# Salt growth and closure in a cylindrical oxide hole

A vapour turns the SiO2 wall of a round hole into a solid salt, which stays in place until a later removal step. The salt occupies more volume than the oxide it replaces, so it grows into the hole while the oxide wall recedes. The problems below derive the time needed to reach a given oxide radius, the time at which the salt closes the hole, and the form of the law for a salt layer that is thin compared with the hole radius.

**Conventions**

| Symbol | Meaning |
|---|---|
| $a$ | hole radius before exposure |
| $b$ | radius of the boundary between salt and oxide, $b\ge a$ |
| $s$ | radius of the exposed salt surface, $s\le a$ |
| $\alpha$ | salt volume formed per oxide volume consumed, $\alpha>1$ |
| $W$ | oxide volume per SiO2 formula unit |
| $\nu$ | reactant molecules consumed per SiO2 formula unit |
| $D$ | diffusion coefficient of the reactant in the salt |
| $C$ | number of reactant molecules per salt volume, just inside the exposed salt surface |

**Premises**

- The hole is long and uniform, so all transport and all salt displacement are radial.
- No salt leaves during the exposure, and $\alpha$, $D$ and $C$ are constant.
- Reaction at the oxide is fast compared with diffusion, so the reactant concentration at $r=b$ is zero.
- Diffusion is quasi-steady: at each moment the concentration profile is the steady one for the current $s$ and $b$, and transport of reactant by the moving salt is neglected.
- One reactant limits the growth. By-products leave without affecting its transport.

The model reaction is

$$\mathrm{SiO_2+6\,HF+2\,NH_3\to(NH_4)_2SiF_6+2\,H_2O}.$$

Hydrogen fluoride is taken as the limiting reactant, with enough ammonia present at the oxide. This gives $\nu=6$.

## Problem 1: Where is the salt surface?

The oxide has receded from $a$ to $b$. Find $s$, and find the oxide radius $b_c$ at which the salt closes the hole.

**Solution.** Per unit length of hole, the consumed oxide has volume $\pi(b^2-a^2)$. The salt fills the ring between $s$ and $b$, whose volume per unit length is $\pi(b^2-s^2)$. The definition of $\alpha$ links the two:

$$b^2-s^2=\alpha(b^2-a^2).$$

Solving for the salt surface gives

$$s^2=\alpha a^2-(\alpha-1)b^2.$$

At the start $b=a$, and the formula returns $s=a$. As $b$ grows, $s$ falls because $\alpha>1$. The hole closes when $s=0$, which gives

$$b_c=a\sqrt{\frac{\alpha}{\alpha-1}}.$$

The closure radius depends on the expansion ratio and the initial radius. Diffusion and concentration determine when it is reached, not where it lies.

## Problem 2: How much reactant crosses the salt?

For given $s$ and $b$, find the number of reactant molecules that reach the oxide per unit time and unit hole length.

**Solution.** In a steady radial profile $c(r)$, the same number of molecules crosses every cylinder between $s$ and $b$. Fick's law then requires

$$\frac{d}{dr}\left(r\frac{dc}{dr}\right)=0.$$

Its general solution is a constant plus a multiple of $\ln r$. The boundary values $c(s)=C$ and $c(b)=0$ select

$$c(r)=C\,\frac{\ln(b/r)}{\ln(b/s)}.$$

The outward flux density is $-D\,dc/dr=DC/[r\ln(b/s)]$. Multiplication by the circumference $2\pi r$ removes the radius $r$:

$$J=\frac{2\pi DC}{\ln(b/s)}.$$

Here $J$ is a number of molecules per time and length. The logarithm plays the part that the layer thickness plays on a flat wall. It increases as the salt grows, because $b$ increases and $s$ decreases.

## Problem 3: How fast does the oxide recede?

Turn the supply $J$ into an equation for $b(t)$.

**Solution.** The number of SiO2 units consumed per unit length is $\pi(b^2-a^2)/W$. Its time derivative is $2\pi b\,(db/dt)/W$. Each unit takes $\nu$ reactant molecules, so

$$\frac{2\pi b}{W}\frac{db}{dt}=\frac{J}{\nu}=\frac{2\pi DC}{\nu\ln(b/s)}.$$

Cancelling $2\pi$ and separating the variables gives

$$b\,\ln\!\left(\frac bs\right)db=\frac{WDC}{\nu}\,dt.$$

The left side contains $s$, which Problem 1 expresses through $b$. The equation can therefore be integrated directly.

## Problem 4: What is the closed growth law?

Integrate the rate equation from $b=a$ at $t=0$.

**Solution.** Use the squared radius $u=b'^2$ as integration variable, where $b'$ is the running oxide radius. Then $b'\,db'=du/2$, and the logarithm of the radius ratio is half the logarithm of the ratio of squares. Together these factors give

$$\frac{4WDCt}{\nu}=\int_{a^2}^{b^2}\left[\ln\frac{u}{a^2}-\ln\frac{v(u)}{a^2}\right]du,\qquad v(u)=\alpha a^2-(\alpha-1)u.$$

The first part is

$$\int_{a^2}^{b^2}\ln\frac{u}{a^2}\,du=b^2\ln\frac{b^2}{a^2}-(b^2-a^2).$$

For the second part, $du=-dv/(\alpha-1)$, and $v$ runs from $a^2$ to $s^2$. Including the minus sign in front of the logarithm,

$$-\int_{a^2}^{b^2}\ln\frac{v(u)}{a^2}\,du=\frac{1}{\alpha-1}\left[s^2\ln\frac{s^2}{a^2}+a^2-s^2\right].$$

Problem 1 gives $a^2-s^2=(\alpha-1)(b^2-a^2)$. The terms without logarithms therefore cancel, and the growth law is

$$\boxed{\frac{4WDCt}{\nu}=b^2\ln\frac{b^2}{a^2}+\frac{s^2}{\alpha-1}\ln\frac{s^2}{a^2}},\qquad s^2=\alpha a^2-(\alpha-1)b^2.$$

The law gives time as a function of oxide radius. To find the radius at a given time, choose $b$ between $a$ and $b_c$ and solve for the root. The root is unique, because the derivative of the right side with respect to $b$ is $4b\ln(b/s)$, which is positive for $b>s$.

**A limiting case.** Let $\alpha$ approach 1 at fixed $b$. Then $s$ approaches $a$, and the second term approaches $-(b^2-a^2)$. The law becomes

$$\frac{4WDCt}{\nu}=b^2\ln\frac{b^2}{a^2}-(b^2-a^2).$$

This is the growth law for a product that fills exactly the volume of the consumed oxide. The factor $1/(\alpha-1)$ thus causes no divergence at finite $b$.

## Problem 5: When does the hole close?

Find the closure time $t_c$. Determine also how the two boundaries move as closure approaches.

**Solution.** As $s\to0$, the product $s^2\ln(s^2/a^2)$ tends to zero. The first term remains, with $b^2=\alpha a^2/(\alpha-1)$ from Problem 1:

$$\boxed{t_c=\frac{\nu a^2}{4WDC}\,\frac{\alpha}{\alpha-1}\ln\frac{\alpha}{\alpha-1}}.$$

At fixed material parameters, doubling the radius makes the closure time four times as long.

The speed of the oxide boundary follows from Problem 3:

$$\frac{db}{dt}=\frac{WDC}{\nu\,b\ln(b/s)}.$$

It tends to zero at closure because the logarithm diverges. For the salt surface, differentiate the relation of Problem 1 to get $s\,ds=-(\alpha-1)b\,db$. Hence

$$\frac{ds}{dt}=-\frac{(\alpha-1)WDC}{\nu\,s\ln(b/s)}.$$

Since $s\ln(b/s)$ tends to zero, the magnitude of this speed diverges. The oxide boundary comes to rest while the salt surface accelerates toward the axis. Both statements belong to the model with $C$ held constant at the salt surface up to closure.

## Problem 6: What remains when the wall is nearly flat?

Let $x=b-a$ be the oxide recess and $\delta=x/a$. Find the growth law for small $\delta$ at fixed $\alpha$, including the first effect of curvature.

**Solution.** Define the scaled time and the scaled consumed area

$$\theta=\frac{4WDCt}{\nu a^2},\qquad q=\frac{b^2-a^2}{a^2}=2\delta+\delta^2.$$

Then $b^2/a^2=1+q$ and $s^2/a^2=1-(\alpha-1)q$. The two terms of the growth law expand as

$$(1+q)\ln(1+q)=q+\frac{q^2}{2}-\frac{q^3}{6}+O(q^4),$$

$$\frac{[1-(\alpha-1)q]\ln[1-(\alpha-1)q]}{\alpha-1}=-q+\frac{(\alpha-1)q^2}{2}+\frac{(\alpha-1)^2q^3}{6}+O(q^4).$$

The linear terms cancel. With $(\alpha-1)^2-1=\alpha(\alpha-2)$, the sum is

$$\theta=\frac{\alpha q^2}{2}+\frac{\alpha(\alpha-2)q^3}{6}+O(q^4).$$

Inserting $q=2\delta+\delta^2$ gives

$$\theta=2\alpha\delta^2\left[1+\frac{2\alpha-1}{3}\,\delta+O(\delta^2)\right].$$

The leading term is the flat-wall law. Written for the recess $x_0$ of a flat wall, it reads

$$x_0=\sqrt{\frac{2WDCt}{\nu\alpha}}.$$

A direct balance confirms it. On a flat wall the salt thickness is $\alpha x_0$, the flux density is $DC/(\alpha x_0)$, and the recess speed is $WDC/(\nu\alpha x_0)$. Integration from zero recess gives the same square root.

To obtain the recess in the hole at the same time, set $2\alpha(x_0/a)^2$ equal to the expanded $\theta$. Taking the square root and inverting to the next order yields

$$x=x_0\left[1-\frac{2\alpha-1}{6}\frac{x_0}{a}+O\!\left(\frac{x_0^2}{a^2}\right)\right].$$

Since $\alpha>1$, the first curvature correction reduces the recess.

The salt thickness behaves differently. Expanding $s$ from Problem 1 gives

$$b-s=\alpha x+\frac{\alpha(\alpha-1)}{2}\frac{x^2}{a}+\dots$$

Replacing $x$ by its expression in $x_0$ leaves

$$b-s=\alpha x_0\left[1+\frac{\alpha-2}{6}\frac{x_0}{a}+O\!\left(\frac{x_0^2}{a^2}\right)\right].$$

For $\alpha>2$, the salt in the hole is, to this order, thicker than on a flat wall after the same time, although the oxide recess is smaller.

## Problem 7: A hole of one micrometre radius

A SiO2 hole has initial radius $a=$ 1000 nm and is exposed for 60 s. The model uses these assumed parameters:

- expansion ratio $\alpha=$ 3
- oxide volume per formula unit $W=$ 0.045 nm$^3$
- diffusion coefficient $D=$ 10⁻⁹ cm$^2$/s
- reactant concentration $C=$ 10¹⁹ cm$^{-3}$

Find the recess and the salt thickness, compare them with the flat-wall law, and find the closure time.

**Solution.** *Step 1: flat estimate.* The square-root law gives $x_0=$ 17.32 nm. The ratio $x_0/a$ is 0.0173, which is the small parameter of Problem 6.

*Step 2: curvature correction.* The corrected formula gives $x=$ 17.07 nm. Solving the closed growth law numerically for the same time gives 17.07 nm. The two results agree within one part in ten thousand.

*Step 3: salt and opening.* The results for the three lengths are:

| Quantity | Closed law (nm) | Flat wall (nm) |
|---|---|---|
| Oxide recess $b-a$ | 17.07 | 17.32 |
| Salt thickness $b-s$ | 52.12 | 51.96 |
| Inward advance of the salt $a-s$ | 35.05 | 34.64 |

The recess is smaller than on the flat wall and the salt is thicker, as the two expansions predict for this $\alpha$. Complete removal of the salt, with no further oxide loss, would leave a hole of radius $b=$ 1017.1 nm.

*Step 4: time for a target recess.* Suppose the recess in the hole must equal the flat value $x_0$. Inserting $b=a+x_0$ into the closed law gives an exposure of 61.79 s instead of 60 s.

*Step 5: closure.* The closure time is $t_c=$ 2.03 × 10⁴ s, and the oxide radius at closure is $b_c=$ 1225 nm. The exposure takes up a fraction 0.00296 of the closure time.

How do the two boundaries depart from the flat-wall law on the way to closure? Their radii are plotted for $\alpha=$ 3 against the square root of time, so that the flat-wall law gives straight lines. The oxide boundary falls behind its line and levels off, while the salt surface runs ahead of its line and plunges to the axis at $t_c$, when the flat-wall law would still leave an opening of radius 0.36 $a$.

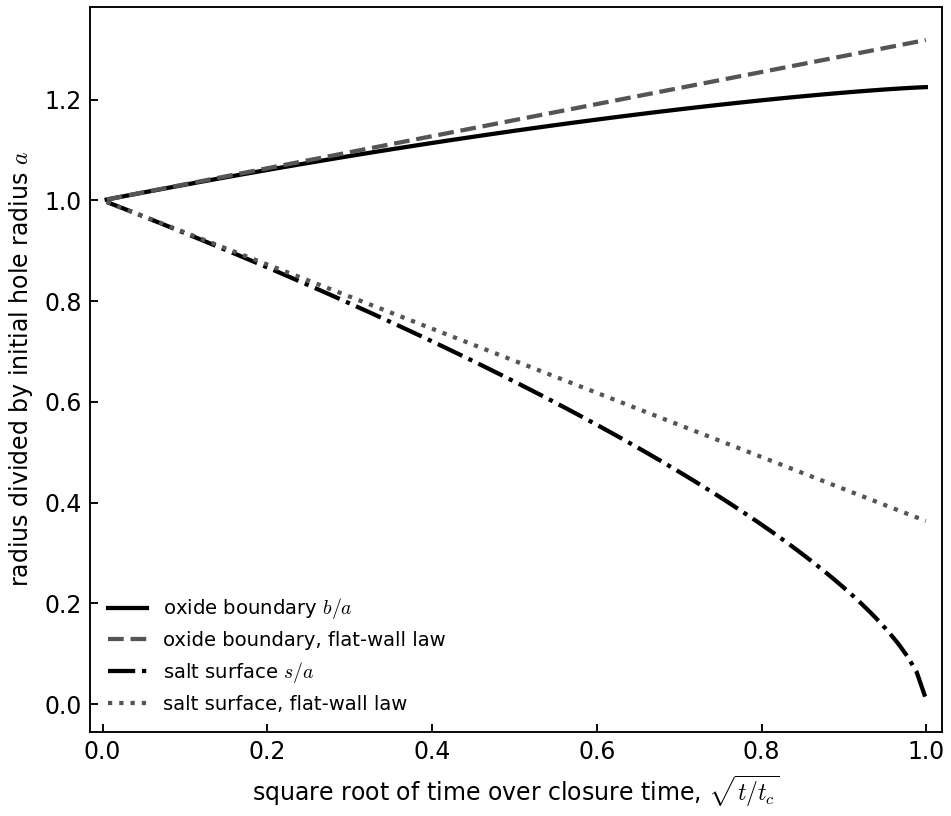

*Step 6: numerical evaluation.* In the nearly flat limit the two terms of the closed law almost cancel. Their sum is about $\alpha q^2/2$, while the first term is about $q$. A relative error in the first term is therefore multiplied by about $2/(\alpha q)\approx a/(\alpha x)$ in the time. In this example the first term is 19.5 times the sum. Both logarithmic terms need correspondingly more digits than the desired time; the series of Problem 6 avoids this subtraction.

*Step 7: check of the quasi-steady premise.* The time for diffusion across the salt is of order $(\alpha x_0)^2/D$. Dividing by the exposure time and inserting the flat law gives

$$\frac{(\alpha x_0)^2}{Dt}=\frac{2\alpha WC}{\nu}.$$

The ratio is 4.50 × 10⁻⁴. The salt itself moves inward at speed $(\alpha-1)\,dx_0/dt$. Multiplying this speed by the thickness $\alpha x_0$ and dividing by $D$ compares transport by the moving salt with diffusion:

$$\frac{(\alpha-1)\alpha x_0}{D}\frac{dx_0}{dt}=\frac{(\alpha-1)WC}{\nu}.$$

This ratio is 1.50 × 10⁻⁴. Both ratios are below one thousandth, so the assumed parameters are consistent with the quasi-steady premise for this exposure.